# Prediction error of the linear wafer-grid model

To align a wafer, a scanner reads the positions of $N$ marks, fits a linear grid to the readings and places each exposure field on the fitted grid. Noise in the readings enters the fitted coefficients, and through them the placement at every point of the wafer. We derive the standard deviation of that placement error, per axis and as a function of position, for marks evenly spaced on a circle. Two grids are treated, one with six coefficients and one with four.

## 1. Coordinates, models and premises

Let $(x,y)$ be the nominal position of a point on the wafer, measured from the wafer centre, and let $r^2=x^2+y^2$. Angles count counterclockwise from the $x$ axis. The displacement $\mathbf d=(u,v)^T$ is the actual position of the point minus its nominal position. The superscript $T$ denotes the transpose.

The **six-parameter model** lets each component of the displacement be a linear function of position with a constant term:

$$
u=T_x+M_x\,x-\theta_y\,y,\qquad v=T_y+\theta_x\,x+M_y\,y. \tag{1}
$$

Here $T_x$ and $T_y$ are translations. To first order in the displacement gradients, $M_x$ and $M_y$ are the relative scale errors along the two axes, and $\theta_x$ and $\theta_y$ are the counterclockwise rotations of the $x$ and $y$ grid lines.

We replace these four gradients by their half sums and half differences:

$$
M=\frac{M_x+M_y}{2},\quad \theta=\frac{\theta_x+\theta_y}{2},\quad A=\frac{M_x-M_y}{2},\quad B=\frac{\theta_x-\theta_y}{2}.
$$

Thus $M$ is the common scale error, $\theta$ the common rotation, $A$ the asymmetric scale error and $B$ half the non-orthogonality. The substitution is invertible, since $M_x=M+A$, $M_y=M-A$, $\theta_x=\theta+B$ and $\theta_y=\theta-B$. It therefore describes the same set of grids. Equation (1) becomes

$$
\mathbf d(x,y)=H(x,y)\,\boldsymbol\beta,\qquad
H=\begin{pmatrix}1&0&x&-y&x&y\\0&1&y&x&-y&x\end{pmatrix}, \tag{2}
$$

with the coefficient vector $\boldsymbol\beta=(T_x,T_y,M,\theta,A,B)^T$.

The **four-parameter model** sets $A=B=0$. It keeps the first four columns of $H$ and the first four entries of $\boldsymbol\beta$. We write $p$ for the number of coefficients, so that $p=6$ or $p=4$.

The derivation rests on four premises.

1. **Layout.** The marks have known nominal positions $x_k=R\cos\varphi_k$ and $y_k=R\sin\varphi_k$, where $\varphi_k=\varphi_0+2\pi k/N$ and $k=0,\dots,N-1$. The radius $R$ is positive and the starting angle $\varphi_0$ is arbitrary. Each mark is read once in $x$ and once in $y$.
2. **Wafer.** The true displacement, at the marks and at the point to be exposed, follows the fitted model with a fixed but unknown $\boldsymbol\beta$. Section 6 relaxes this premise for the four-parameter fit.
3. **Noise.** Each reading is the true displacement component plus a random error of mean zero and variance $s^2$. The errors are independent between marks and between axes.
4. **Fit.** The coefficients are found by unweighted least squares from all $2N$ readings.

A hat marks a fitted quantity, and $E[\,\cdot\,]$ is the average over the noise. The **prediction error** at a point is the fitted displacement minus the true one:

$$
\boldsymbol\delta(x,y)=H(x,y)\,(\hat{\boldsymbol\beta}-\boldsymbol\beta). \tag{3}
$$

An exposure placed on the fitted grid is offset by $\boldsymbol\delta$ from its intended position on the wafer. The **per-axis standard error** is the standard deviation of one component of $\boldsymbol\delta$.

## 2. From reading noise to prediction error

Stack the readings $(\tilde u_k,\tilde v_k)$ of all marks into one column $\mathbf m$ of length $2N$. Stack the matrices $H_k=H(x_k,y_k)$ in the same order into a matrix $X$ with $2N$ rows and $p$ columns. Premises 2 and 3 then read

$$
\mathbf m=X\boldsymbol\beta+\mathbf n,\qquad E[\mathbf n]=0,\qquad E[\mathbf n\mathbf n^T]=s^2I_{2N}, \tag{4}
$$

where $\mathbf n$ holds the reading errors and $I_{2N}$ is the identity matrix of size $2N$. The diagonal of the last matrix expresses the equal variances, and its zeros express the independence.

By premise 4 the fit minimises $S(\mathbf b)=|\mathbf m-X\mathbf b|^2$ over trial coefficients $\mathbf b$. The gradient of $S$ is $-2X^T(\mathbf m-X\mathbf b)$. Setting it to zero gives the normal equations

$$
K\hat{\boldsymbol\beta}=X^T\mathbf m,\qquad K=X^TX=\sum_{k=0}^{N-1}H_k^TH_k. \tag{5}
$$

Suppose that the normal matrix $K$ is positive definite, which Section 3 establishes for the ring. For any change $\boldsymbol\Delta$ of the coefficients, the cross term in the expansion of $S$ vanishes by (5), leaving

$$
S(\hat{\boldsymbol\beta}+\boldsymbol\Delta)=S(\hat{\boldsymbol\beta})+\boldsymbol\Delta^TK\boldsymbol\Delta .
$$

The last term is positive for every nonzero $\boldsymbol\Delta$, so the solution of (5) is the unique minimum.

Now insert (4) into (5) and multiply by $K^{-1}$:

$$
\hat{\boldsymbol\beta}=K^{-1}X^T(X\boldsymbol\beta+\mathbf n)=\boldsymbol\beta+K^{-1}X^T\mathbf n. \tag{6}
$$

The coefficient error is a linear combination of the reading errors and does not depend on $\boldsymbol\beta$. Its mean is zero because $E[\mathbf n]=0$, so the fit is unbiased. Since $K$ is symmetric, the covariance of the coefficients is

$$
\operatorname{Cov}(\hat{\boldsymbol\beta})=K^{-1}X^T\,E[\mathbf n\mathbf n^T]\,XK^{-1}=s^2K^{-1}KK^{-1}=s^2K^{-1}. \tag{7}
$$

By (3), the prediction error is the coefficient error multiplied by the fixed matrix $H$. It too has mean zero, and its $2\times2$ covariance matrix is

$$
\operatorname{Cov}(\boldsymbol\delta)=s^2\,H(x,y)\,K^{-1}H(x,y)^T. \tag{8}
$$

The diagonal entries of (8) are the squares of the two per-axis standard errors. The mark layout enters through $K$, and the point of exposure enters through $H$.

## 3. The normal matrix of a ring of marks

Each entry of $H^TH$ is the scalar product of two columns of $H$. With the abbreviations $w_1=x^2-y^2$ and $w_2=2xy$, equation (2) gives

$$
H^TH=\begin{pmatrix}
1&0&x&-y&x&y\\
0&1&y&x&-y&x\\
x&y&r^2&0&w_1&w_2\\
-y&x&0&r^2&-w_2&w_1\\
x&-y&w_1&-w_2&r^2&0\\
y&x&w_2&w_1&0&r^2
\end{pmatrix}. \tag{9}
$$

To obtain $K$ we sum (9) over the marks. The diagonal sums are $N$ and $NR^2$, because every mark has $r=R$. The off-diagonal entries require the sums of $x$, $y$, $w_1$ and $w_2$.

Write the position of a mark as the complex number $z_k=x_k+iy_k=Re^{i\varphi_k}$. Then $x$ and $y$ are the real and imaginary parts of $z$, while $w_1$ and $w_2$ are the real and imaginary parts of $z^2$. All four sums follow from the sums of $z_k$ and $z_k^2$.

Put $\omega=e^{2\pi i/N}$ and let $\ell$ be an integer that is not a multiple of $N$, so that $\omega^\ell\ne1$. The geometric series gives

$$
\sum_{k=0}^{N-1}z_k^{\ell}=R^\ell e^{i\ell\varphi_0}\sum_{k=0}^{N-1}\omega^{\ell k}
=R^\ell e^{i\ell\varphi_0}\,\frac{1-\omega^{\ell N}}{1-\omega^\ell}=0, \tag{10}
$$

where the last step uses $\omega^N=1$. The case $\ell=1$ applies for $N\ge2$ and removes the sums of $x$ and $y$. The case $\ell=2$ applies for $N\ge3$ and removes the sums of $w_1$ and $w_2$.

For the six-parameter model with $N\ge3$, all off-diagonal sums therefore vanish:

$$
K_6=N\operatorname{diag}(1,\,1,\,R^2,\,R^2,\,R^2,\,R^2). \tag{11}
$$

The four-parameter model uses the upper left $4\times4$ block of (9). That block contains neither $w_1$ nor $w_2$, so $N\ge2$ suffices:

$$
K_4=N\operatorname{diag}(1,\,1,\,R^2,\,R^2). \tag{12}
$$

Both matrices are diagonal with positive entries, hence positive definite, as Section 2 required. Neither depends on $\varphi_0$. The limits on $N$ cannot be lowered, because fewer marks would supply fewer readings than there are unknown coefficients.

## 4. The six-parameter grid

With the diagonal matrix (11), the normal equations separate into six single equations. Their solutions are

$$
\hat T_x=\frac1N\sum_k\tilde u_k,\qquad \hat T_y=\frac1N\sum_k\tilde v_k,
$$

$$
\hat M=\frac{\sum_k(x_k\tilde u_k+y_k\tilde v_k)}{NR^2},\qquad
\hat\theta=\frac{\sum_k(x_k\tilde v_k-y_k\tilde u_k)}{NR^2},
$$

$$
\hat A=\frac{\sum_k(x_k\tilde u_k-y_k\tilde v_k)}{NR^2},\qquad
\hat B=\frac{\sum_k(y_k\tilde u_k+x_k\tilde v_k)}{NR^2}. \tag{13}
$$

By (7) and (11) the six estimates are mutually uncorrelated. Each translation has the standard error $\sigma_T$, and each of the four gradients has the standard error $\sigma_G$, where

$$
\sigma_T=\frac{s}{\sqrt N},\qquad \sigma_G=\frac{s}{R\sqrt N}. \tag{14}
$$

Let $\Delta$ before a coefficient denote its fitted value minus its true value. Written out, the two components of (3) are

$$
\delta_x=\Delta T_x+x\,\Delta M-y\,\Delta\theta+x\,\Delta A+y\,\Delta B,
$$

$$
\delta_y=\Delta T_y+y\,\Delta M+x\,\Delta\theta-y\,\Delta A+x\,\Delta B. \tag{15}
$$

The variances of uncorrelated terms add, each weighted by the square of its multiplier. Hence

$$
\operatorname{Var}(\delta_x)=\sigma_T^2+(x^2+y^2+x^2+y^2)\,\sigma_G^2=\sigma_T^2+2r^2\sigma_G^2 .
$$

The squared multipliers in $\delta_y$ have the same sum, so its variance is the same. The covariance of the two components is found by multiplying their multipliers term by term:

$$
\operatorname{Cov}(\delta_x,\delta_y)=(xy-xy-xy+xy)\,\sigma_G^2=0 .
$$

These are the entries of (8), which thus equals $\sigma_6^2I_2$. Inserting (14) gives the per-axis standard error of the six-parameter grid:

$$
\boxed{\;\sigma_6(r)=s\sqrt{\frac{1+2r^2/R^2}{N}}\;} \tag{16}
$$

It holds under premises 1 to 4 for $N\ge3$, both inside and outside the ring. The error depends on the distance from the centre and is the same in every direction around the wafer. Because the covariance is a multiple of the identity, the component of $\boldsymbol\delta$ along any unit vector, radial or tangential for instance, also has the standard error (16).

## 5. The four-parameter grid

With (12), the normal equations give the first four estimates of (13) unchanged. They are again uncorrelated, with the standard errors (14). By premise 2 the true $A$ and $B$ are now zero, and the fit holds them at zero, so the last two terms drop out of each line of (15). What remains is

$$
\operatorname{Var}(\delta_x)=\operatorname{Var}(\delta_y)=\sigma_T^2+r^2\sigma_G^2,\qquad
\operatorname{Cov}(\delta_x,\delta_y)=(xy-xy)\,\sigma_G^2=0 .
$$

The per-axis standard error of the four-parameter grid is therefore

$$
\boxed{\;\sigma_4(r)=s\sqrt{\frac{1+r^2/R^2}{N}}\;} \tag{17}
$$

It holds under premises 1 to 4 for $N\ge2$.

The factor 2 that separates (16) from (17) can be traced to the readings that determine each gradient. In the six-parameter fit, (13) gives the scale error along $x$ as

$$
\hat M_x=\hat M+\hat A=\frac{2}{NR^2}\sum_k x_k\tilde u_k .
$$

This estimate draws on the $N$ readings in $x$ and has the variance $2\sigma_G^2$. In the four-parameter fit the same scale error is $\hat M$, which draws on all $2N$ readings and has the variance $\sigma_G^2$. The same comparison holds for $M_y$, $\theta_x$ and $\theta_y$.

Dividing the two variances gives

$$
\frac{\sigma_6^2}{\sigma_4^2}=2-\frac{1}{1+r^2/R^2}.
$$

The ratio $\sigma_6/\sigma_4$ thus rises from 1 at the centre to $\sqrt{3/2}$ on the ring, and stays below $\sqrt2$ at every radius.

## 6. A four-parameter fit to a six-parameter wafer

Now let the true wafer follow (2) with $A$ and $B$ not both zero, keep premises 1, 3 and 4, and take $N\ge3$. The four-parameter fit still returns the first four estimates of (13). These coincide with estimates of the six-parameter fit, which Section 2 showed to be unbiased and which have the standard errors (14). The random part of the prediction error therefore keeps the standard error (17).

The terms in $A$ and $B$ are present in the true displacement and absent from the fitted one. Fitted minus true displacement consequently has the nonzero mean

$$
E[\boldsymbol\delta]=-\begin{pmatrix}Ax+By\\Bx-Ay\end{pmatrix}. \tag{18}
$$

In the squared length of this bias the cross terms $\pm2ABxy$ cancel:

$$
\bigl|E[\boldsymbol\delta]\bigr|^2=g^2r^2,\qquad g=\sqrt{A^2+B^2}.
$$

We call $g$ the anisotropy of the grid. The mean square of a random quantity is its variance plus its squared mean. Averaged over the two axes, the mean-square error of the four-parameter fit is then

$$
\varepsilon_4^2(r)=\tfrac12E\bigl[|\boldsymbol\delta|^2\bigr]=\sigma_4^2(r)+\tfrac12g^2r^2. \tag{19}
$$

The six-parameter fit is unbiased on this wafer, so its mean-square error is $\sigma_6^2$. Subtracting the square of (16) from (19) gives

$$
\varepsilon_4^2-\sigma_6^2=\frac{r^2}{2}\left(g^2-\frac{2s^2}{NR^2}\right).
$$

The sign is the same at every $r>0$, and it changes at the anisotropy

$$
g_c=\frac{s}{R}\sqrt{\frac2N}=\sqrt2\,\sigma_G. \tag{20}
$$

For $g<g_c$ the four-parameter grid has the smaller mean-square error, and for $g>g_c$ the six-parameter grid has. By (14), $g_c$ equals the root-mean-square (rms) length of the error $(\Delta A,\Delta B)$. Fitting the two extra coefficients therefore lowers the error when their true combined size exceeds the rms error with which the ring determines them.

## 7. Consequences for an alignment budget

In this section premise 2 holds again for whichever model is fitted.

### Average over the wafer

On a disc of radius $R_w$, the area average of $r^2$ is

$$
\frac{1}{\pi R_w^2}\int_0^{R_w}r^2\,2\pi r\,dr=\frac{R_w^2}{2}.
$$

Both variances are linear in $r^2$, so their area averages follow by substituting this value. The rms errors over the wafer are

$$
\bar\sigma_6=s\sqrt{\frac{1+R_w^2/R^2}{N}},\qquad
\bar\sigma_4=s\sqrt{\frac{1+R_w^2/(2R^2)}{N}}. \tag{21}
$$

### Number of marks

The standard error grows with $r$, so its largest value on the wafer lies at the edge. Keeping the six-parameter error at or below a target $\sigma_t$ everywhere on the wafer requires, by (16) and in addition to $N\ge3$,

$$
N\ge\frac{s^2}{\sigma_t^2}\left(1+\frac{2R_w^2}{R^2}\right). \tag{22}
$$

Halving the error at a fixed ring radius takes four times as many marks. Enlarging the ring reduces the gradient term and leaves the translation term unchanged.

### Length of the error vector

Add the premise that the reading errors are Gaussian. As a linear combination of them, $\boldsymbol\delta$ is Gaussian too, with the covariance $\sigma^2I_2$, where $\sigma$ stands for (16) or (17). Integrating its density over a circle of radius $\rho$ gives the probability

$$
\Pr(|\boldsymbol\delta|\le\rho)=\int_0^\rho\frac{t}{\sigma^2}\,e^{-t^2/(2\sigma^2)}\,dt=1-e^{-\rho^2/(2\sigma^2)}.
$$

At a given point of the wafer, the error vector thus lies with probability $\eta$ within the radius

$$
\rho_\eta=\sigma\sqrt{-2\ln(1-\eta)}. \tag{23}
$$

### Residuals of the fit

The residuals are the readings minus the fitted values, $\mathbf e=\mathbf m-X\hat{\boldsymbol\beta}$. Equations (4) and (6) give $\mathbf e=(I_{2N}-P)\,\mathbf n$ with $P=XK^{-1}X^T$. The matrix $P$ is symmetric, and $P^2=P$ because $X^TX=K$. It follows that

$$
\operatorname{Cov}(\mathbf e)=s^2(I_{2N}-P)^2=s^2(I_{2N}-P).
$$

The $2\times2$ diagonal blocks of $P$ are $H_kK^{-1}H_k^T$, which is (8) at a mark divided by $s^2$. Setting $r=R$ in (16) and (17) shows that each diagonal entry of $P$ is $3/N$ for six parameters and $2/N$ for four. Both values equal $p/(2N)$, so each residual has the standard deviation

$$
\sigma_e=s\sqrt{1-\frac{p}{2N}}. \tag{24}
$$

Summing the $2N$ variances gives $E[|\mathbf e|^2]=(2N-p)s^2$. For $2N>p$, the quantity $|\mathbf e|^2/(2N-p)$ is therefore an unbiased estimate of the $s^2$ needed in (16) and (17).

At fixed $N$, going from four to six parameters lowers the residual (24) while raising the prediction error at every $r>0$. With three marks and six parameters the residuals vanish, although the standard error on the ring is then $s$.

## 8. Numerical illustration

Take a wafer of diameter 300 mm with 16 marks evenly spaced on a circle of radius 130 mm. The reading noise is an assumed parameter of this model system, 2 nm per axis, and the errors below are those of the model.

By (14), each translation has a standard error of 0.500 nm. Each of the gradients $M$, $\theta$, $A$ and $B$ has a standard error of 3.85 nm/m, where one nanometre per metre is one part per billion of scale or one nanoradian of rotation. Equations (16), (17) and (21) give the following per-axis standard errors. The four-parameter column is for a wafer with $A=B=0$.

| Position | Radius (mm) | Six parameters (nm) | Four parameters (nm) |
|---|---|---|---|
| Centre | 0 | 0.500 | 0.500 |
| Half the ring radius | 65 | 0.612 | 0.559 |
| On the ring | 130 | 0.866 | 0.707 |
| Wafer edge | 150 | 0.957 | 0.763 |
| Rms over the wafer | 0 to 150 | 0.763 | 0.645 |

At the edge, the six-parameter error is 1.91 times its value at the centre and 1.25 times the four-parameter error. For Gaussian noise, (23) places the six-parameter error vector at a given edge point within 2.90 nm with a probability of 99 %. To bring the per-axis standard error at the edge down to a target of 0.8 nm on the same ring, (22) calls for at least 23 marks.

With the original 16 marks, the residuals of the six-parameter fit have a standard deviation of 1.80 nm by (24). This is larger than the standard error of the fitted grid anywhere on the wafer.

The break-even anisotropy (20) is 5.44 nm/m. For a wafer with an assumed anisotropy of 10 nm/m, which lies above that value, the four-parameter grid has a bias of length 1.50 nm at the edge. By (19), its rms error per axis there is 1.31 nm, against 0.957 nm for the six-parameter grid.

Compared with the six-parameter grid, the four-parameter grid has the smaller error at every $r>0$ on a wafer with $g=0$, and the larger error on one with $g$ = 10 nm/m. The figure shows this by plotting (16), (17) and the square root of (19) from the centre to the edge, for 16 marks on a ring of radius 130 mm and a reading noise of 2 nm. All three curves start from the translation error of 0.500 nm and separate outwards, and the six-parameter curve is the same for both wafers.

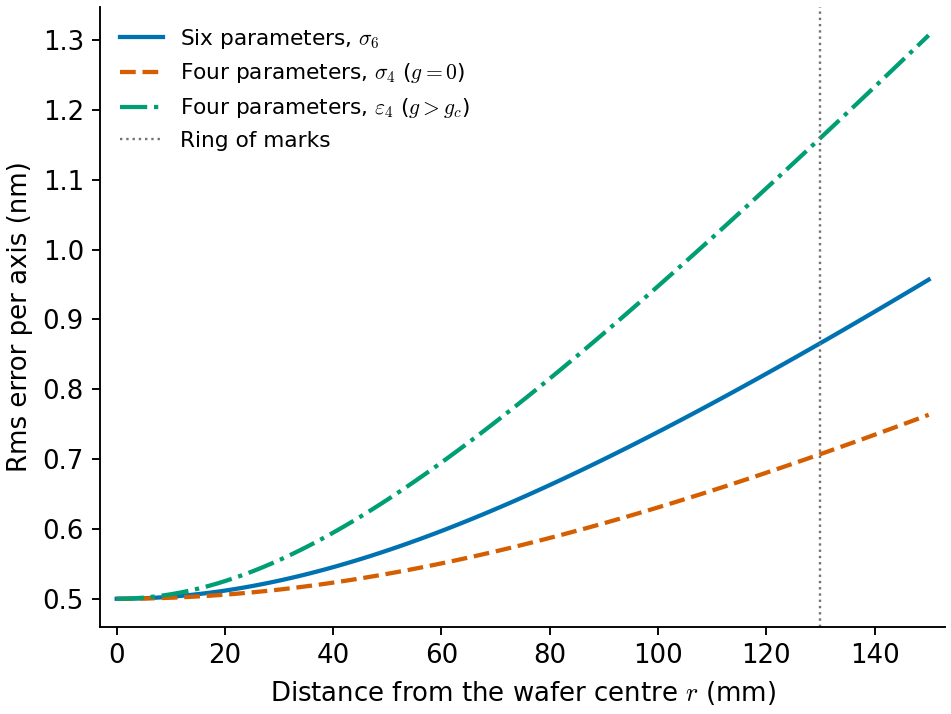

